# The current tail of an IGBT with quadratic emitter recombination

Dear colleague,

A turn-off tail with a fast start and a slow end can come from one bulk lifetime, provided that the back emitter also removes electrons at a rate quadratic in the carrier density. Here is the case as a worked problem, for a model of a silicon non-punch-through IGBT rated at 1200 V.

By "emitter" I mean the p⁺ layer at the back, which is the emitter of the internal pnp transistor, although its terminal is the IGBT's collector. The coordinate $x$ runs from this junction, $x=0$, to the edge of the depletion layer, $x=W$. Current is positive along $+x$, and $q>0$ is the elementary charge.

## Problem

At $t=0$ the MOS channel is closed and the device voltage has reached its final, constant value $V$. The tail current is then $I_0$. The conditions and the assumed model parameters are:

| Quantity | Value | Status |
|---|---|---|
| Device voltage $V$ | 600 V | given |
| Initial tail current $I_0$ | 30 A | given |
| Active area $A$ | 1 cm² | given |
| Neutral base width $W$, fixed | 50 µm | assumed |
| Base donor density $N_D$ | 6 × 10¹³ cm⁻³ | assumed |
| Hole diffusivity $D_p$ | 12 cm²/s | assumed |
| High-injection lifetime $\tau$ | 20 µs | assumed |
| Emitter recombination parameter $h$ | 10⁻¹⁴ cm⁴/s | assumed |

Find the tail $I(t)$, the time at which it has fallen to the fraction $f=1/10$ of $I_0$, and the charge and energy of the whole tail.

## Solution

**1. Current and stored charge.** Take the base as quasi-neutral and in high injection, $n=p\gg N_D$, with $p(W)=0$ at the depletion edge. The current densities are

$$J_n=q\mu_n pE+qD_n\frac{\partial p}{\partial x},\qquad J_p=q\mu_p pE-qD_p\frac{\partial p}{\partial x}.$$

The closed channel supplies no electrons, and I neglect generation in the depletion layer, so $J_n(W)=0$. To leading order I set $J_n=0$ throughout the base when calculating the total current; step 3 gives the small parameter behind this. The Einstein relation then gives $E=-(k_BT/q)\,(\partial p/\partial x)/p$, and the field doubles the hole diffusion current:

$$J=J_p=-2qD_p\frac{\partial p}{\partial x}.$$

Since $J$ is uniform in a quasi-neutral base, the profile is linear, $p=p_0(1-x/W)$. Hence

$$I=\frac{2qAD_pp_0}{W},\qquad Q=\frac{qAWp_0}{2}=I\,t_W,\qquad t_W=\frac{W^2}{4D_p}.$$

For our data $t_W$ = (50 µm)² / (4 × 12 cm²/s) = 0.521 µs. The initial edge density is $p_0=I_0W/(2qAD_p)$ = 3.90 × 10¹⁶ cm⁻³, which is 650 times $N_D$.

**2. Electron balance.** With Boltzmann statistics, flat quasi-Fermi levels across the junction and equal intrinsic densities on both sides, the product $np=p_0^2$ carries over into the emitter. If the emitter stays in low injection with doping $N_E$, its edge electron density is $p_0^2/N_E$. A linear, quasi-static emitter response therefore gives

$$I_n(0)=qAh\,p_0^2.$$

This is positive because electrons leave the base towards $-x$. Integrating electron continuity over the fixed base gives

$$\frac{dQ}{dt}=-\frac{Q}{\tau}-qAh\,p_0^2.$$

Insert $Q=It_W$ and $p_0=IW/(2qAD_p)$, then divide by $t_W$:

$$\frac{dI}{dt}=-\frac{I}{\tau}\left(1+\frac{I}{I_k}\right),\qquad I_k=\frac{qAD_p}{h\tau}.$$

The base width has cancelled from $I_k$. Numerically,

$I_k$ = (1.60 × 10⁻¹⁹ C)(1 cm²)(12 cm²/s) / [(10⁻¹⁴ cm⁴/s)(20 µs)] = 9.61 A.

Write $a=I_0/I_k$. Here $a$ = 3.12, so at the start the emitter removes electrons 3.12 times as fast as the bulk does.

**3. The small parameter.** The electron current dropped from the total current in step 1 has the relative size

$$r=\frac{I_n(0)}{I}=\frac{I}{I_k}\,\frac{t_W}{\tau}.$$

At $t=0$ this is 0.0813, and it falls in proportion to $I$. The same electron current must stay in the charge balance, because there it competes with $Q/\tau$, and that ratio is $I/I_k$. The result below is thus the leading order for $r\ll1$.

**4. The tail.** Let $y=1/I$. The rate equation becomes linear,

$$\frac{dy}{dt}=\frac{1}{\tau}\left(y+\frac{1}{I_k}\right),$$

so $y+1/I_k$ grows as $e^{t/\tau}$. With $I(0)=I_0$,

$$\boxed{I(t)=\frac{I_0}{(1+I_0/I_k)\,e^{t/\tau}-I_0/I_k}}$$

The local decay time is $-I/(dI/dt)=\tau/(1+I/I_k)$. It starts at 4.85 µs and approaches $\tau$ = 20 µs as the current vanishes. At late times

$$I(t)\to I_\infty e^{-t/\tau},\qquad \frac{1}{I_\infty}=\frac{1}{I_0}+\frac{1}{I_k},$$

with $I_\infty$ = 7.28 A. The table compares the tail with this late exponential continued back to $t=0$.

| $t/\tau$ | $I(t)$ in A | $I_\infty e^{-t/\tau}$ in A | local decay time in µs |
|---|---|---|---|
| 0 | 30 | 7.28 | 4.85 |
| 1 | 3.71 | 2.68 | 14.4 |
| 2 | 1.10 | 0.985 | 18.0 |
| 3 | 0.377 | 0.362 | 19.2 |

**5. Time to one tenth.** Setting $I=fI_0$ and solving for the exponential gives

$$t_f=\tau\ln\frac{1/f+a}{1+a}.$$

With $f=1/10$, $t_f$ = (20 µs) × 1.16 = 23.2 µs. Without emitter recombination, the same lifetime would give $\tau\ln(1/f)$ = 46.1 µs.

The tail drops steeply at first, then bends into the straight line of the late exponential $I_\infty e^{-t/\tau}$. The current is plotted on a logarithmic scale against time for $I_0$ = 30 A, $\tau$ = 20 µs and $I_k$ = 9.61 A, together with the decay $I_0e^{-t/\tau}$ that the bulk lifetime alone would give. The tail reaches the level $fI_0$ well before this bulk decay does, although both end with the same slope.

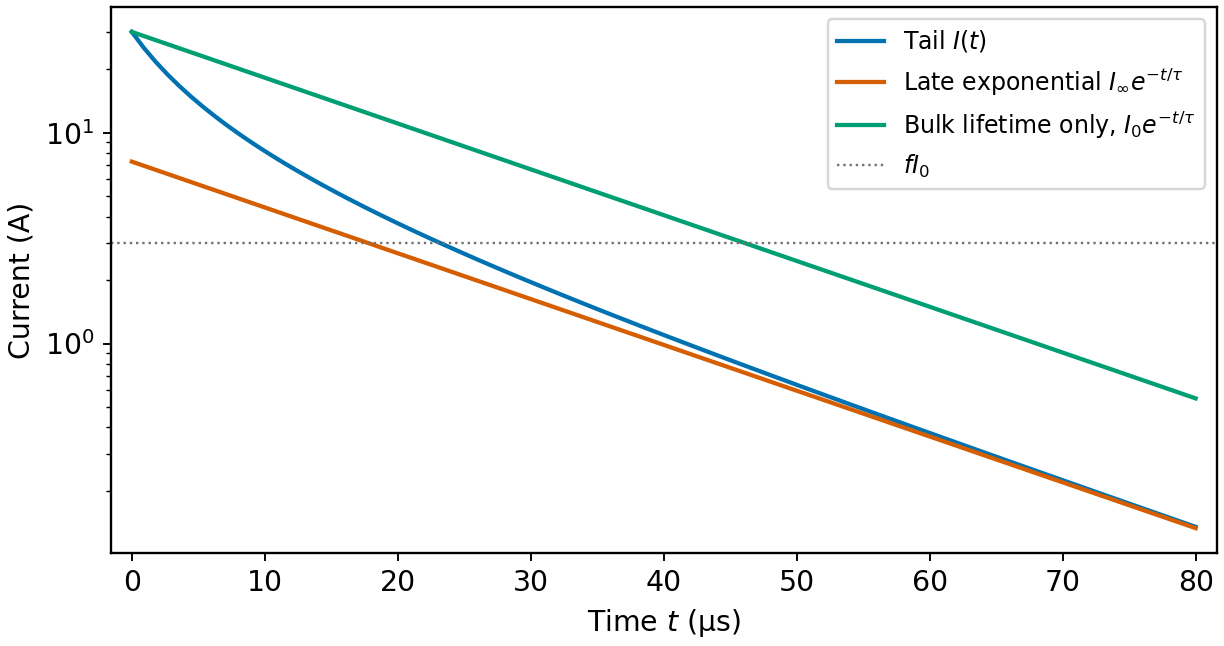

**6. Charge and energy.** Substitute $u=e^{-t/\tau}$:

$$Q_t=\int_0^\infty I\,dt=I_0\tau\int_0^1\frac{du}{1+a-au}=I_k\tau\ln(1+a).$$

Thus $Q_t$ = (9.61 A)(20 µs) × 1.42 = 272 µC. At constant voltage the energy is $VQ_t$ = (600 V)(272 µC) = 0.163 J.

This charge exceeds the initially stored $Q_0=I_0t_W$ = 15.6 µC. The emitter keeps injecting holes that cross the base while the stored electrons recombine. Of those electrons, the share lost in the bulk is

$$\frac{1}{Q_0}\int_0^\infty\frac{Q}{\tau}\,dt=\frac{\ln(1+a)}{a},$$

or 45.4 %. The emitter takes the rest.

**7. Reading your trace.** Fit the late slope of $\ln I$ to obtain $\tau$, then plot $1/I$ against $e^{t/\tau}$. The model predicts a straight line,

$$\frac{1}{I}=\left(\frac{1}{I_0}+\frac{1}{I_k}\right)e^{t/\tau}-\frac{1}{I_k},$$

whose intercept at $e^{t/\tau}=0$ is $-1/I_k$. For the present model this intercept is −0.104 A⁻¹. Once $\tau$, $A$ and $D_p$ are known, it yields $h=qAD_p/(I_k\tau)$.